**On "the valley splitting is random".** Write the intervalley coupling of a silicon dot as $\Delta$, with $E_v = 2|\Delta|$. The model takes $\Delta$ as circular complex Gaussian over the dots of a wafer, with mean $\Delta_0$ and $s^2=\langle|\Delta-\Delta_0|^2\rangle$. Circular means that the real and imaginary parts of $\Delta-\Delta_0$ are independent, each with variance $s^2/2$. The sharp-interface wafer has $|\Delta_0| = 2s$, with an assumed $s$ of 0.05 meV. Wanted is the fraction of dots with $E_v<\epsilon$, where $\epsilon$ is 0.02 meV.

**Wrong attempt: "fit a normal distribution".** *This attempt is wrong.* Since $\Delta$ is Gaussian, let $E_v$ be normal too, with the model's own mean $m$ = 0.213 meV and standard deviation $\sigma$ = 0.0680 meV. Then
$$P_N(E_v<\epsilon)=\tfrac12\,\mathrm{erfc}\!\left(\frac{m-\epsilon}{\sqrt2\,\sigma}\right),$$
which gives 0.227 %.

**Symptom.** Set $\epsilon=0$. The formula still returns 0.0867 %, a share of dots with negative splitting, although $2|\Delta|\ge 0$.

**Faulty line.** "Let $E_v$ be normal too." Linear functions of the two Gaussian parts are normal, but the modulus is not linear. Matching $m$ and $\sigma$ does not fix the shape of the tail.

**On "hence Rician".** The density of $\Delta$ in the complex plane is
$$f(\Delta)=\frac{1}{\pi s^2}\,e^{-|\Delta-\Delta_0|^2/s^2}.$$
The event $E_v<\epsilon$ is the disc $|\Delta|<\epsilon/2$. In polar coordinates the angular integral gives $2\pi I_0(2|\Delta||\Delta_0|/s^2)$. With $|\Delta|=E/2$ and $d|\Delta|=dE/2$,
$$p(E)=\frac{E}{2s^2}\exp\!\left(-\frac{E^2}{4s^2}-a\right)I_0\!\left(\frac{E|\Delta_0|}{s^2}\right),\qquad a=\frac{|\Delta_0|^2}{s^2}.$$
Its moments supply the $m$ and $\sigma$ used above:
$$m=\sqrt\pi\,s\,e^{-a/2}\left[(1+a)I_0(a/2)+aI_1(a/2)\right],$$
$$\sigma^2=4s^2(1+a)-m^2.$$

**On "for small $\epsilon$".** Put $u=E^2/4s^2$ and $x=\epsilon^2/4s^2$. Then $p(E)\,dE=e^{-a}e^{-u}I_0(2\sqrt{au})\,du$, and expanding in $u$ before integrating gives
$$P(E_v<\epsilon)=\frac{\epsilon^2}{4s^2}\,e^{-|\Delta_0|^2/s^2}\left[1+\frac{a-1}{2}\,x+O(x^2)\right].$$
The factor $\epsilon^2$ is the area of the disc; the exponential is the density at its centre relative to the peak.

**On "for zero mean".** At $\Delta_0=0$, $I_0(0)=1$ and the integral closes: $P=1-e^{-\epsilon^2/4s^2}$, with $\langle E_v\rangle=\sqrt\pi\,s$.

**Size of the error.** For the wafer with $a=4$, the leading law gives 0.0733 % and the full Rician integral 0.0777 %. The normal fit overstates the Rician fraction by a factor of 2.92. Its impossible negative splittings alone outnumber all the dots that truly lie below $\epsilon$.

**On "just cut off the negative part".** Discarding $E<0$ and renormalising leaves 0.140 %, still too large by a factor of 1.80. The cut normal density is nonzero at $E=0$, so its fraction falls as $\epsilon$, whereas the Rician fraction falls as $\epsilon^2$. Their ratio therefore diverges as $\epsilon\to0$.

Towards small $\epsilon$ the normal fit levels off, while the cut normal keeps falling and the Rician fraction falls more steeply still. The curves give the fraction of dots with $E_v<\epsilon$ against $\epsilon$ on logarithmic axes, with $s$ = 0.05 meV and $|\Delta_0|=2s$ held fixed. The vertical line marks the threshold of 0.02 meV used above.

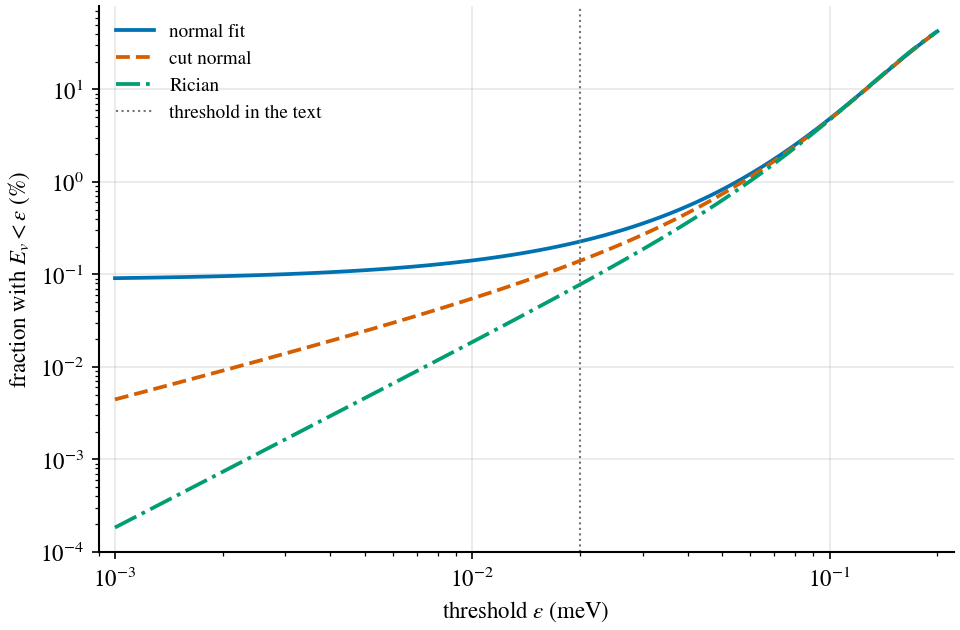

